Dear colleague,

The levels bound in a vortex core come in pairs ±E, and the symmetry that pairs them shapes their density near E = 0. I first count the symmetry classes, then derive the density, and finish with numbers for a model core in a disordered s-wave superconducting nitride film.

1. PREMISES AND THE COUNT OF TEN

H is a finite Hermitian matrix drawn at random from a set. All unitary symmetries have been used to split the problem into blocks, so within a block a unitary matrix that commutes with every H of the set is a phase times the identity. Three kinds of relation can remain:

T antiunitary, TH = HT;
C antiunitary, CH = −HC;
S unitary, SH = −HS.

I write T² = 0 or C² = 0 when the operator is absent. "Class C" and "class D" are names of classes; C alone is the operator.

T² is unitary and commutes with every H, so T² = λ, a phase. From T·T² = T²·T and the antiunitarity of T follows λ*T = λT, so λ is real and T² = ±1. C² also commutes with every H, and the same steps give C² = ±1.

If T and T′ are both present, T′T⁻¹ is unitary and commutes with every H, so T′ is T times a phase. Such a phase leaves T² unchanged, because exp(iθ)T·exp(iθ)T = T². The same holds for C, and S is likewise fixed up to a phase. Each pair (T², C²) is therefore a well-defined label, and there are 3 × 3 = 9 pairs.

The product TC is unitary and anticommutes with H. If T and C are both present, S is therefore present. If one of them is present together with S, their product supplies the other; so if exactly one is present, S is absent. Eight of the nine pairs thus fix S. In the ninth, T² = C² = 0, S may be absent or present. The total is 8 + 2 = 10.

Each combination occurs, as the operators below show. K is complex conjugation, and σ and τ are Pauli matrices on two separate two-valued indices.

Class A: T² = 0, C² = 0, no S
Class AIII: T² = 0, C² = 0, S = σz
Class AI: T = K, T² = +1, C² = 0
Class AII: T = iσyK, T² = −1, C² = 0
Class D: T² = 0, C = K, C² = +1
Class C: T² = 0, C = iσyK, C² = −1
Class BDI: T = K, C = σzK, squares +1, +1
Class CI: T = σxK, C = iσyK, squares +1, −1
Class DIII: T = iσyK, C = σxK, squares −1, +1
Class CII: T = iσyK, C = iσyτzK, squares −1, −1

In A, AI and AII the relations survive the shift H → H + ε with real ε, so they do not single out E = 0. In the other seven, Hv = Ev gives HCv = −E Cv or HSv = −E Sv: the levels are paired.

2. WHERE THE VORTEX CORE BELONGS

Let h = h† be the normal-state matrix for one spin direction and F the pair matrix. For singlet pairing with full spin-rotation symmetry F is symmetric, F = Fᵀ, and in the basis (c↑, c†↓)

H = [[h, F], [F†, −hᵀ]].

With τ now acting on the two entries of this basis,

τy H* τy = [[−h, −F], [−F*, h*]] = −H,

because h* = hᵀ and F* = F†. So C = iτyK is present with C² = −1. I take the field and the winding phase of the vortex to leave no T. The core is then in class C.

If spin rotation is broken as well, the basis is (c, c†) with spin included in c, and F is antisymmetric. The same block form now obeys τx H* τx = −H, so C = τxK, C² = +1, and the core is in class D. Its matrix has even size.

3. FROM THE MATRIX TO ITS LEVELS

The statistical premise is this: H is any matrix obeying the relations of its class, with Gaussian weight exp(−c Tr H²), c > 0, and the flat measure belonging to the length Tr(dH²). Let E₁, …, E_N be the positive levels, with a doubly degenerate level (classes DIII and CII) counted once.

Choose eigenvectors for the positive levels and let C or S supply those of the negative ones. This gives H = UΛU†, with Λ diagonal and U a unitary matrix that commutes with the T, C and S of the class. With ω = U†dU,

U† dH U = dΛ + [ω, Λ], [ω, Λ]_ab = ω_ab (E_b − E_a).

Conjugation by U preserves Tr(dH²), hence also the measure. Each independent real matrix element that links levels a and b therefore contributes one factor |E_a − E_b| to the volume element. Three kinds of link occur.

(i) Different pairs i and j. Exchanging the two members of pair j is itself an allowed U: take v → Cv, Cv → C²v in classes C and D, and S times a suitable phase on that pair in the other five. So the factors |E_i − E_j| and |E_i + E_j| have the same exponent β, and together they give |E_i² − E_j²|^β.

(ii) The two members of one pair. If H restricted to one pair has d real parameters, one of them is the energy and d − 1 are links. They give |2E_i|^(d−1).

(iii) Links to zero modes, each giving |E_i|.

With a the number of links of kinds (ii) and (iii) per pair, the joint density of levels is

P ∝ ∏_{i<j} |E_i² − E_j²|^β ∏_i E_i^a exp(−c′E_i²),

with c′ = 2c, or 4c for doubly degenerate levels.

Now count. Adding energies and links gives N + aN + βN(N − 1), which must equal the number of real parameters in H.

Class C: one pair is H = h₁σx + h₂σy + h₃σz, so d = 3 and a = 2. The total is N(2N + 1), so β = 2.

Class D, even size 2N: H is i times a real antisymmetric matrix. One pair is H = h₁σy, so d = 1 and a = 0. The total is N(2N − 1), so β = 2.

Class CI: H = [[0, Z], [Z†, 0]] with Z complex symmetric. One pair has one complex number, so d = 2 and a = 1. The total is N(N + 1), so β = 1.

Class DIII: the same form with Z complex antisymmetric, of even size 2N. One pair has Z = z·iσy with complex z, so d = 2 and a = 1. The total is 2N(2N − 1), so β = 4.

Chiral classes BDI, AIII, CII: Z is an N × (N + ν) matrix of real, complex or quaternion entries, with β₀ = 1, 2, 4 real numbers per entry. It has rank N except on a set of zero measure, which leaves ν zero modes (in CII, ν Kramers pairs). One pair has d = β₀, and its links to the zero modes number β₀ν. Hence a = β₀(ν + 1) − 1. The total β₀N(N + ν) then requires β = β₀.

Now integrate P over all levels but one. The result is ρ(E) = E^a G(E), where G(0) is the integral of a non-negative function that is not identically zero, made finite by the Gaussian. So at fixed N, apart from the zero modes themselves,

ρ(E) ∝ |E|^a as E → 0,

a = 2, 1, 0, 1 for classes C, CI, D, DIII,
a = β(ν + 1) − 1 for the chiral classes.

4. THE FULL CURVE FOR CLASSES C AND D

Write the weight as exp(−Tr H²/(2s²)) and set x = E/s, so that each level carries exp(−x²). Let φ_n be the normalised Hermite functions,

φ_n(x) = H_n(x) exp(−x²/2) / √(2ⁿ n! √π),

where H_n is the Hermite polynomial. With β = 2, P is the square of

∏_{i<j} (x_i² − x_j²) ∏_i x_i^(a/2) exp(−x_i²/2).

By the Vandermonde formula this is, up to sign, a determinant built from the functions x^(2k+a/2) exp(−x²/2), k = 0, …, N − 1. Adding multiples of lower functions to higher ones turns them into multiples of f_k = √2 φ_(2k+1) for class C and f_k = √2 φ_(2k) for class D. Functions of equal parity stay orthogonal on the half-line, and the factor √2 normalises them there. Thus P = (det f_k(x_i))²/N!.

Expand both determinants in permutations and integrate over x₂, …, x_N. Orthogonality keeps the terms in which the two permutations agree. Multiplying by N gives the density per unit x, Σ_k f_k(x)².

Define Q(x, y) = Σ φ_n(x)φ_n(y), summed over n = 0, …, 2N − 1. Since φ_n(−x) = (−1)ⁿφ_n(x), the density is

Q(x, x) − Q(x, −x) for class C,
Q(x, x) + Q(x, −x) for class D.

The Christoffel–Darboux formula sums the series:

Q(x, y) = √N [φ_2N(x) φ_(2N−1)(y) − φ_(2N−1)(x) φ_2N(y)] / (x − y).

Next let N → ∞ at fixed u = qx, with q = 2√N. The equation φ_n″ = (x² − 2n − 1)φ_n becomes

d²φ_n/du² = [u²/q⁴ − (2n + 1)/q²] φ_n.

For n = 2N and n = 2N − 1 the bracket tends to −1, so the solutions tend to cosines and sines. Their size follows from the values at the origin:

φ_2N(0) = (−1)^N A_N, A_N² = (2N)!/(4^N N!² √π),
φ′_(2N−1)(0) = √(4N − 2) φ_(2N−2)(0).

Stirling's formula gives π√N A_N² → 1. Hence, to leading order,

φ_2N ≈ (−1)^N (π√N)^(−1/2) cos qx,
φ_(2N−1) ≈ −(−1)^N (π√N)^(−1/2) sin qx.

Their derivatives with respect to u converge too, so the case y → x is covered. Inserting both,

Q(x, y) → [sin qx cos qy − cos qx sin qy] / [π(x − y)] = sin[q(x − y)] / [π(x − y)].

So Q(x, x) → q/π and Q(x, −x) → sin(2qx)/(2πx). Define Δ = πs/q = πs/(2√N). Returning to E = sx,

ρ(E)Δ = 1 − sin(2πE/Δ)/(2πE/Δ) for class C,
ρ(E)Δ = 1 + sin(2πE/Δ)/(2πE/Δ) for class D.

For E/Δ → ∞ in these limiting curves ρΔ → 1, so Δ is the mean spacing of neighbouring levels away from zero. Here ρ counts eigenvalues of the matrix H on the positive side; in class C that is one spin block.

For small E the sine series gives ρΔ → (2π²/3)(E/Δ)² in class C and ρΔ → 2 in class D, in agreement with a = 2 and a = 0.

The density ρΔ is plotted against E/Δ for classes C and D in the limit N → ∞. The two curves are mirror images about the flat value 1: near E = 0 class C falls to zero while class D rises to 2. Further out both oscillate about 1 with decreasing amplitude, and they cross wherever E/Δ is a positive multiple of 1/2.

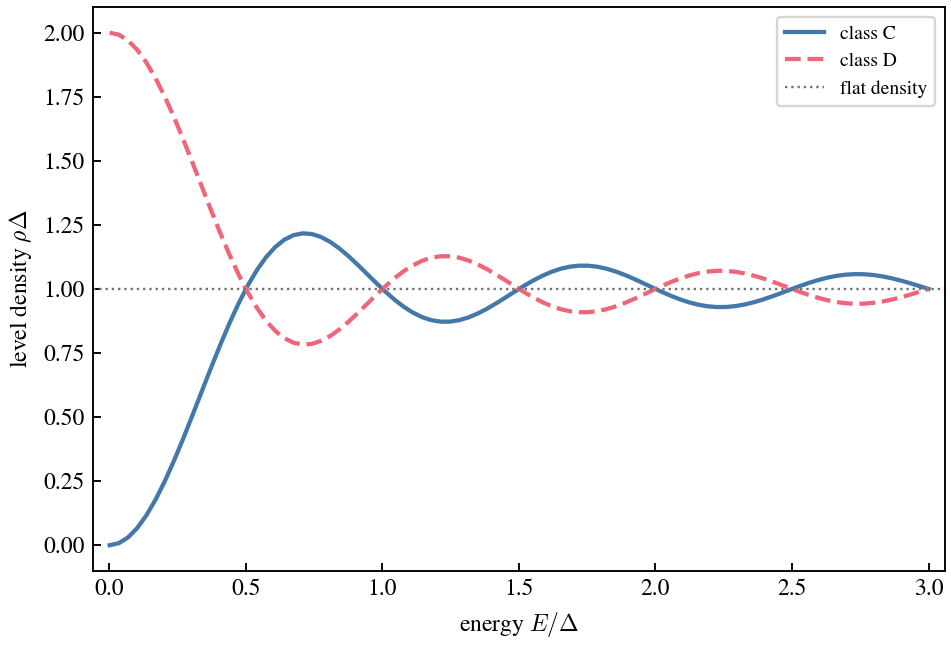

Integrating from 0 to E gives the mean number of positive levels below E:

n(E) = E/Δ ∓ Si(2πE/Δ)/(2π),

with the upper sign for class C, the lower for class D, and Si(z) = ∫₀^z (sin t)/t dt.

5. NUMBERS FOR A MODEL VORTEX CORE

Take one core in the model nitride film, with an assumed mean spacing Δ = 0.02 meV, and ask for the positive levels below E = 0.005 meV. The ratio is E/Δ = 0.250. The premises are those above: the Gaussian weight and the limit of large N at fixed E/Δ.

With spin-rotation symmetry intact (class C), the density at the upper edge of the window is ρΔ = 0.363, and the window holds on average n = 0.0318 levels.

With spin rotation broken (class D) and the same Δ assumed for its matrix, the edge value is ρΔ = 1.64, and the window holds n = 0.468 levels.

A flat density 1/Δ would put 0.250 levels there. Class C therefore depletes the window and class D fills it, with a ratio of 14.7 between their mean counts. If you average the level count in this window over many such model cores, that ratio distinguishes the two symmetries.